# Reduced mass and pair energy from the random steps of an electron and a hole

In our diffusion Monte Carlo treatment of an exciton, electron and hole move as separate particles, yet the energy depends on their reduced mass $\mu$. Figure 1 shows how the two random steps combine to supply it. For a particle of mass $m_i$ and a time step $\tau$, the random displacement along each Cartesian axis has variance $\tau/m_i$. The two displacements are independent, so their variances add in the electron–hole separation, giving $\tau/m_e+\tau/m_h=\tau/\mu$. This is Pythagoras' theorem, with the separation step as hypotenuse.

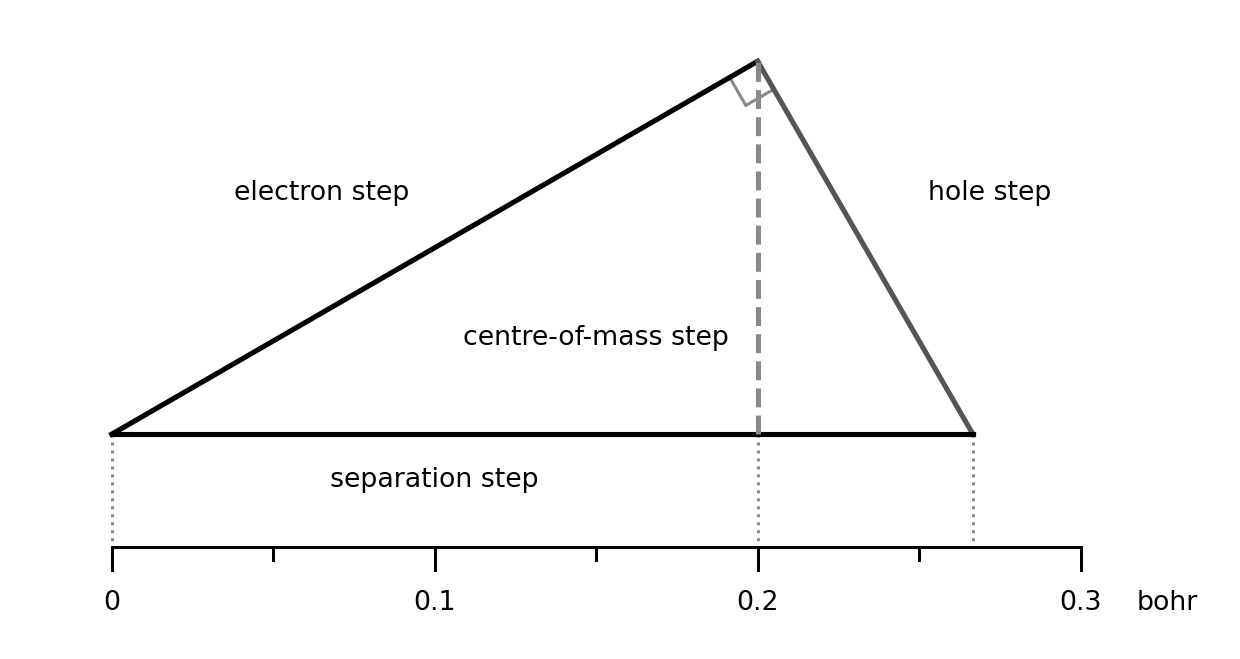

**Figure 1.** Root-mean-square random steps per Cartesian component, drawn as lengths to the scale below. The right angle expresses the statistical independence of the electron and hole steps, not a direction in space. The dashed altitude is the step of the centre of mass. Drift is omitted, and the steps are those proposed before the acceptance test. The electron has the free-electron mass.

The foot of the dashed line gives the reduced mass without knowledge of the time step. In a right triangle, the square of a leg equals the hypotenuse times the part of it adjacent to that leg. The part of the base to the left of the foot is therefore a fraction

$$\frac{\tau/m_e}{\tau/\mu}=\frac{\mu}{m_e}$$

of the whole. The foot stands at 0.20 bohr; dividing this by the position of the right-hand corner, read on the same scale, gives $\mu\approx0.75\,m_e$. A longer time step would enlarge the triangle but leave this fraction unchanged. The hole mass follows from the same foot, since the left and right parts of the base are in the ratio $m_h/m_e$.

For a pair bound by the bare Coulomb attraction, the internal ground-state energy is $-\mu/2$ in hartree atomic units, hence about $-0.375$ hartree. Misplacing the right-hand corner by 0.005 bohr would change this estimate by about 0.007 hartree, or 2%. The simulation itself, which moves the two particles separately, gives $-0.3752\pm0.0005$ hartree (one standard error). The energy corresponds to a binding of roughly 10 eV because the model omits dielectric screening, which makes excitons in common semiconductors far more weakly bound.